We compared two discretizations of the Born charge $Z^*$ for a two-site tight-binding chain with one filled band. One takes the linear response of the Berry phase built from overlaps of neighbouring Bloch states. The other sums, point by point, the cation weight and the Berry curvature $F$ in wavevector $k$ and bond-hopping difference. The overlap error falls fourfold per doubling of the number of points $N$ on fine meshes, and a tenfold smaller gap $E_g$ hardly moves the solid line. The dashed curve bends ever more steeply, but where it drops depends strongly on the gap.

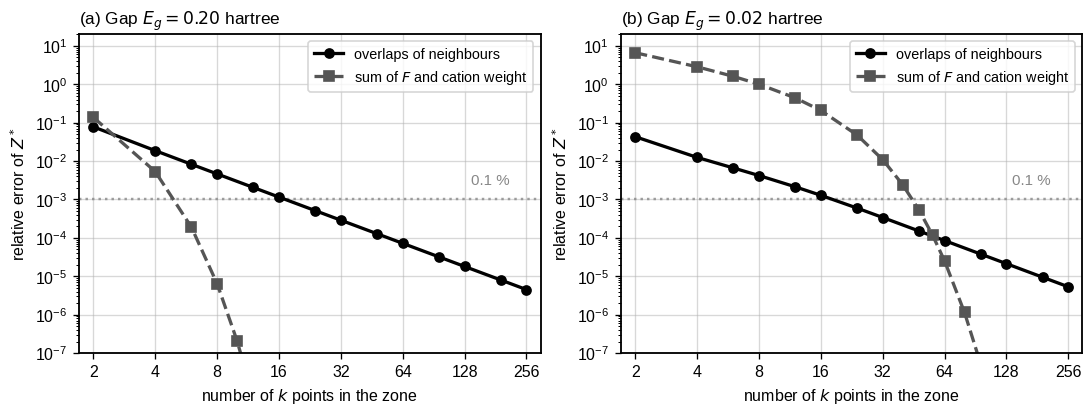

**Figure 1.** Relative error of $Z^*$ against the number of $k$ points for (a) $E_g=0.20$ and (b) $E_g=0.02$ hartree. Solid, circles: overlaps; dashed, squares: direct sum. Dotted: 0.1 % error. Reference: exact elliptic-integral result. Hopping $t_0=0.05$ hartree, decaying with bond length as $r^{-3.5}$; uniform meshes with even $N$, including the zone boundary.

The direct sum is a trapezoidal rule for a smooth periodic integrand. Its convergence is limited by the complex $k$ at which the two bands meet, giving an error $\propto e^{-2N\eta}$ up to a power of $N$, with $\eta=\operatorname{arcsinh}(E_g/4t_0)$. Here $\eta=0.881$ and $0.0998$, a ratio of 8.8; the dashed crossings of the dotted line are separated by about this factor in $N$. On the coarsest meshes in (b), the zone-boundary point assigns the narrow peak of $F$ a full mesh interval, so $Z^*$ is overestimated severalfold.

Overlaps avoid this failure because they record the finite change of state across the peak. For a narrow gap, the two links meeting at the zone boundary already supply the leading term $8pt_0/(\pi E_g)$, with $p=3.5$, whatever the even $N$, provided the mesh spacing exceeds the peak width. The preferred method at 0.1 % accuracy therefore reverses between the panels; in (b), the direct sum wins only for tolerances below the error at which the curves cross.